# Constant surface concentration during parabolic oxidation

## Statement

Silicon with uniform initial doping $C_b$ fills $x>0$. From $t=0$, with no initial oxide, its surface recedes to $s(t)=2q\sqrt{Dt}$. The dopant diffusivity $D$ is constant, and dopant in the oxide is immobile. Consuming silicon of thickness $\mathrm ds$ forms oxide of thickness $b\,\mathrm ds$. At the interface $m=C_{\rm Si}/C_{\rm oxide}$. The similarity solution then has the time-independent silicon surface concentration

$$C_s=\frac{C_b}{1+g(q)\,(b/m-1)},\qquad g(q)=\sqrt\pi\,q\,e^{q^2}\operatorname{erfc}q .$$

For $b<m$, a measured ratio $r=C_s/C_b$ with $1<r<m/b$ and an oxide thickness $X$ at time $t$ determine $q$ and $D$ uniquely:

$$g(q)=\frac{1-1/r}{1-b/m},\qquad D=\frac{X^2}{4b^2q^2t}.$$

For small, independent standard errors $u_r$ and $u_X$, with $b$, $m$ and $t$ held fixed,

$$u_q=\frac{u_r}{r^2(1-b/m)\,g'(q)},\qquad \frac{u_D}{D}=2\sqrt{\left(\frac{u_X}{X}\right)^2+\left(\frac{u_q}{q}\right)^2}.$$

## Problem

A model of arsenic-doped silicon in dry O₂ at 1100 °C has assumed parameters $m=$ 10 and $b=$ 2.2. The following rounded data are made up for the exercise:

| Quantity | Value | Standard error |
|---|---|---|
| Oxidation time $t$ | 14400 s | taken as exact |
| Oxide thickness $X$ | 330 nm | 5 nm |
| Ratio $r=C_s/C_b$ | 1.65 | 0.03 |

Find $q$ and $D$ with their standard errors.

## Answer

The ratio gives $g(q)=$ 0.505, whose root is

$q=$ 0.440 ± 0.020.

The silicon recession is $X/b=$ 150 nm, hence

$D=$ (2.02 ± 0.19) nm²/s.

These are parameters of the model with the assumed $m$ and $b$.

Halving the assumed $m=$ 10 to 5 raises the $q$ found from the measured $r$ by much more than doubling it to 20 lowers it. The curves give $C_s/C_b$ against $q$ for these three values of $m$, with $b=$ 2.2 held fixed, and each crosses the horizontal line of the measured $r$ at its own root. The vertical line marks the root for the assumed $m$.

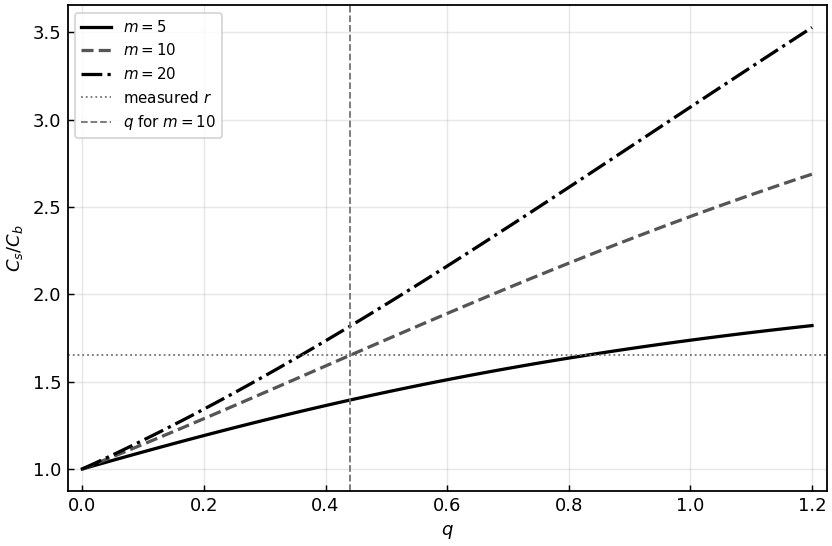

## Proof

**Surface concentration.** With $\eta=x/(2\sqrt{Dt})$ and $C=f(\eta)$, the diffusion equation becomes $f''+2\eta f'=0$. Since $f(\infty)=C_b$,

$$C=C_b+A\operatorname{erfc}\eta .$$

The silicon loses dopant at the rate $C_s\dot s+D\,\partial_xC|_s$ per unit area. The new oxide takes up $b\dot s\,C_s/m$. Equating the two gives

$$D\,\partial_xC|_s=(b/m-1)\,C_s\dot s .$$

Here $\dot s=q\sqrt{D/t}$ and $\partial_xC|_s=-Ae^{-q^2}/\sqrt{\pi Dt}$, so

$$A=-\sqrt\pi\,q\,e^{q^2}(b/m-1)\,C_s .$$

Inserting this in $C_s=C_b+A\operatorname{erfc}q$ and solving for $C_s$ gives the stated formula.

**Uniqueness.** The representation

$$g(q)=\int_0^\infty e^{-v-v^2/(4q^2)}\,\mathrm dv$$

follows from $e^{q^2}\operatorname{erfc}q=(2/\sqrt\pi)\int_0^\infty e^{-w^2-2qw}\,\mathrm dw$ with $v=2qw$. The integrand rises with $q$, so $g$ increases strictly from 0 to 1. For $b<m$, the required value of $g$ lies between 0 and 1 exactly when $1<r<m/b$. There is then one root $q$, and $X=bs=2bq\sqrt{Dt}$ gives $D$.

**Errors.** Differentiating the equation for $q$ gives

$$g'(q)\,\mathrm dq=\frac{\mathrm dr}{r^2(1-b/m)},\qquad g'(q)=\frac{(1+2q^2)\,g(q)}{q}-2q .$$

From the formula for $D$,

$$\frac{\mathrm dD}{D}=2\frac{\mathrm dX}{X}-2\frac{\mathrm dq}{q}.$$

The errors of $X$ and $r$ are independent, and $q$ depends on $r$ but not on $X$. The two contributions therefore add in quadrature, which gives $u_D$. The minus sign makes the errors of $q$ and $D$ anticorrelated, with coefficient

$$\rho=-\frac{u_q/q}{\sqrt{(u_X/X)^2+(u_q/q)^2}},$$

which equals −0.948 for these data.